Copper Under-Bump Thickness Budget over Repeated Reflows: Limits and Scaling

1. Premises and the copper balance

A tin-silver cap sits on the end face of a copper pillar. During each reflow the liquid solder dissolves copper, and a layer of Cu₆Sn₅ grows at the interface. The budget L is the thickness of copper removed from the pillar by the end of the last liquid stage.

The premises are these.
(a) The solder is initially free of copper. It has volume V and density ρs, and it wets the pad area A and nothing else that supplies copper. Its equivalent height is H = V/A.
(b) All reflows have the same fixed temperature. Each lasts long enough for the liquid to reach the copper mass fraction c at saturation, and c is held constant.
(c) The compound is a flat layer of thickness x, density ρi and copper mass fraction w, with c < w. No layer material is lost. Copper that precipitates in the cap on cooling redissolves in the next reflow.
(d) While the solder is liquid, the layer grows as dx/dt = κ/(3x²), starting from x = 0. It does not grow between reflows.

Integrating (d) from x_a to x_b gives x_b³ − x_a³ = κΔt. The cubes of the thickness therefore add from one reflow to the next:

x = K t^(1/3), with K = κ^(1/3) and t = Σ t_i.

Now count mass per unit area. Let C = ρCu L be the copper taken from the pillar and m the final mass of liquid. Total mass and copper mass obey

C + ρs H = ρi x + m,
C = w ρi x + c m.

Eliminating m gives C(1 − c) = c ρs H + (w − c) ρi x, and hence

L = D + B x,
D = c ρs H/[(1 − c) ρCu],
B = (w − c) ρi/[(1 − c) ρCu].

The copper held in the compound is b x, where b = w ρi/ρCu is the copper thickness used per compound thickness. The coefficient B is smaller than b because the growing layer removes tin from the liquid, and the smaller mass of liquid holds less copper. If this loss of liquid is ignored, the budget becomes

L₀ = c ρs V/[(1 − c) ρCu A] + b K (Σ t_i)^(1/3).

The difference is L₀ − L = c(1 − w) ρi x/[(1 − c) ρCu], which is positive. L₀ is thus an upper bound on L under the stated premises.

The supply of tin sets the range of x. If f is the silver mass fraction of the solder, the tin in the layer cannot exceed the tin in the cap:

x ≤ x_t = (1 − f) ρs H/[(1 − w) ρi].

2. Dimensional analysis

The quantities L, H, κ, t, ρs, ρi and ρCu involve mass, length and time. Seven quantities and three independent dimensions leave four groups: L/H, ρs/ρCu, ρi/ρCu and

θ = κt/H³.

The fractions c and w are already dimensionless. In these groups the budget reads

L/H = c ρs/[(1 − c) ρCu] + B θ^(1/3).

The first term does not depend on size. If H is halved at fixed t, θ rises eightfold and the second term doubles. The fraction of tin converted, x/x_t, is also proportional to θ^(1/3), so it doubles as well.

The parameters enter L in fixed combinations. Solder density and height appear as ρs H, compound density and thickness as ρi x, and growth constant and time as κt. L is inversely proportional to ρCu. The regimes of H, t and c, together with the dependence on w, therefore cover all parameters.

3. The crossover

Define the crossover as the state in which the liquid and the compound hold equal amounts of copper. The copper in the liquid is equivalent to the thickness

L − b x = c[ρs H − (1 − w) ρi x]/[(1 − c) ρCu].

Setting this equal to b x gives

x* = c ρs H/[ρi (w + c − 2wc)], t* = x*³/κ.

At fixed x the same condition can be solved for the height or for the solubility:

H* = ρi x (w + c − 2wc)/(c ρs),
c* = w ρi x/[ρs H − (1 − 2w) ρi x].

Dissolution takes the larger share for t < t*, H > H* or c > c*. The compound takes the larger share on the other side. Since t* is proportional to H³/κ, the crossover lies at a fixed value of θ, namely θ* = (x*/H)³.

4. Short and long times

Let q = B x*/D = (w − c)/(w + c − 2wc). For t ≪ t* dissolution leads:

L = D[1 + q (t/t*)^(1/3)].

For t ≫ t*, with x still below x_t, growth leads:

L = B K t^(1/3) [1 + (1/q)(t*/t)^(1/3)].

Each bracket is complete, because L has two terms. The corrections fall off as a cube root: reducing one tenfold takes a thousandfold change in t. The law presumes a saturated liquid, so t* marks where its two shares are equal and does not measure how long dissolution takes.

The local exponent of L with respect to time is

d ln L/d ln t = B x/(3L),

which rises from 0 at short times towards 1/3 at long times. The exponent with respect to H at fixed t is D/L.

For n equal reflows of duration τ, let x₁ = (κτ)^(1/3). For n ≥ 2, the n-th reflow adds

ΔL_n = B x₁ [n^(1/3) − (n − 1)^(1/3)].

With ε = 1/n, the expansion 1 − (1 − ε)^(1/3) = ε/3 + ε²/9 + … gives, for large n,

ΔL_n = (B x₁/3) n^(−2/3) [1 + 1/(3n) + …].

Each further reflow costs less copper than the one before. Adding n separate cube roots would give n x₁ in place of n^(1/3) x₁, an overcount of the compound by the factor n^(2/3).

5. Thick and thin caps

At fixed x, a thick cap with H ≫ H* has

L = D[1 + q H*/H],

so the correction decreases as 1/H and L becomes proportional to H.

A thin cap is bounded below by the tin supply, at

H_min = (1 − w) ρi x/[(1 − f) ρs].

Measured from this bound, the budget is

L = b x + c ρs [(H − H_min) + f H_min]/[(1 − c) ρCu].

The leading term b x is independent of H. The correction is linear in H − H_min, plus a remainder for copper dissolved in the silver left behind. That remainder rests on the premise of constant c.

6. Low and high solubility

Let M = [ρs H − (1 − w) ρi x]/ρCu, which is positive for x ≤ x_t and f > 0. Then

L = b x + M c/(1 − c).

For small c this becomes L = b x + M(c + c² + …). The leading term is the copper in the compound, and the first correction is linear in c.

The upper end of the range is c → w. There B vanishes: the layer has the same copper mass fraction as the liquid, so its growth leaves the liquid at saturation and the pillar loses no further copper. With δ = w − c, the expansion is

L = w ρs H/[(1 − w) ρCu] − M δ/(1 − w)² + ….

Since dL/dc = M/(1 − c)² is positive, L increases with c throughout the range.

The dependence on w is linear. For w → c the budget tends to D. Near w = 1, at fixed x, it is D + (ρi x/ρCu)[1 − (1 − w)/(1 − c)].

7. Numbers for a model microbump

Take a cap with H = 10 µm and silver mass fraction 0.03, and reflows with τ = 60 s above melting. The atomic masses 63.55 amu for Cu and 118.71 amu for Sn give w = 0.391 for Cu₆Sn₅. The remaining parameters are assumed:

c = 0.01
ρCu = 8.9 g/cm³
ρs = 7.4 g/cm³
ρi = 8.3 g/cm³
κ = 0.05 µm³/s

All results below belong to this model joint. They give b = 0.365, B = 0.359 and D = 0.0840 µm.

Reflows | x (µm) | Cu in liquid (µm) | Cu in compound (µm) | L (µm)
1 | 1.44 | 0.0757 | 0.526 | 0.602
3 | 2.08 | 0.0721 | 0.759 | 0.831
5 | 2.47 | 0.0698 | 0.900 | 0.969
8 | 2.88 | 0.0674 | 1.05 | 1.12

The equal-share point is x* = 0.227 µm, reached at t* = 0.233 s. This is shorter than one reflow, so the compound holds the larger share at the end of every reflow in the table. In dimensionless form, θ* = 1.16 × 10⁻⁵ and θ = 0.0150 after 5 reflows.

For the same 5 reflows, the other crossovers are H* = 109 µm and c* = 0.115. The cap height lies below H* and the assumed solubility below c*, which places the joint in the growth-led regime by either measure. The local exponents are 0.304 for time and 0.0866 for cap height.

Which share of the copper budget leads as the cap becomes taller? The plot shows L and its two shares against H after 5 reflows of 60 s each, with c = 0.01, κ = 0.05 µm³/s and the other parameters of the model joint held fixed. The compound share stays level, while the liquid share rises with H and overtakes it at H* = 109 µm.

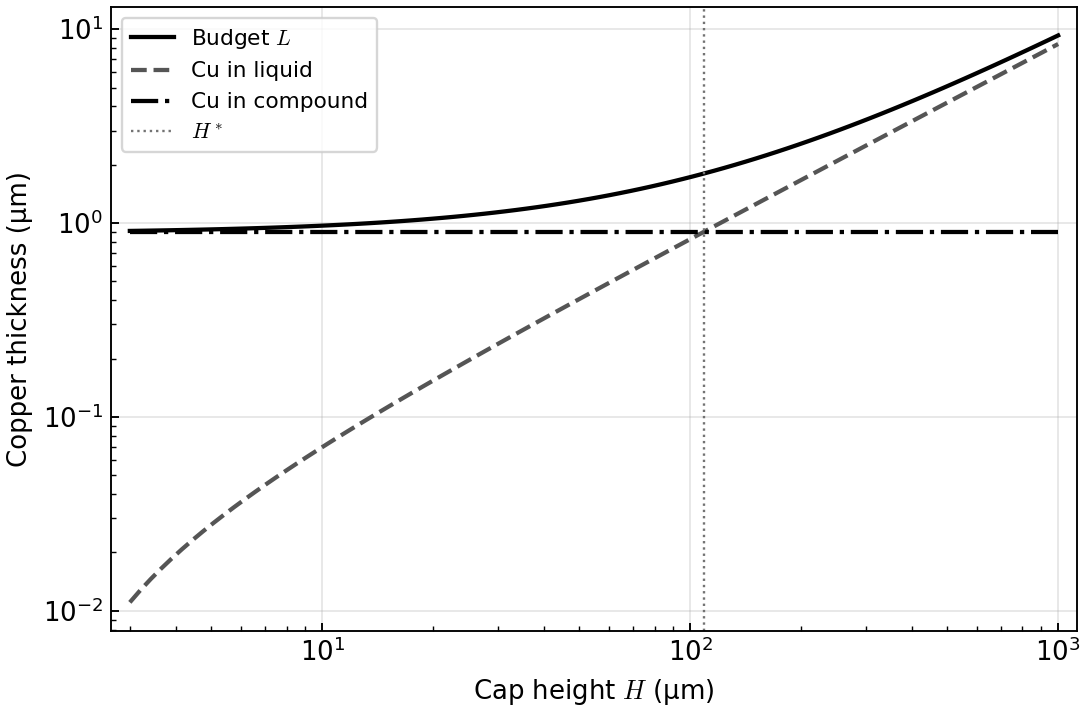

The tin supply allows at most x_t = 14.2 µm. After 5 reflows the layer has used the fraction 0.174 of the tin, and the smallest cap height that could supply this layer is H_min = 1.74 µm. The simpler bound L₀ is then 0.984 µm, which exceeds L by 0.0141 µm.

8. From a copper allowance to a number of reflows

Suppose a thickness h > D of the pillar may be consumed. Solving L = h for the total liquid time gives

t_h = [(h − D)/B]³/κ,

provided that (h − D)/B ≤ x_t. Just above h = D this time grows as the cube of the excess h − D. For h ≫ D it becomes

t_h = [h³/(κB³)] [1 − 3D/h + …].

The relative sensitivity is d ln t_h/d ln h = 3h/(h − D), which exceeds 3 and diverges as h approaches D.

For an allowance h = 1 µm, the model joint gives t_h = 332 s and a sensitivity of 3.28. The allowance covers 5 complete reflows. One more would bring the total to 1.02 µm, above the allowance, although that last reflow adds 0.0555 µm compared with 0.602 µm for the first.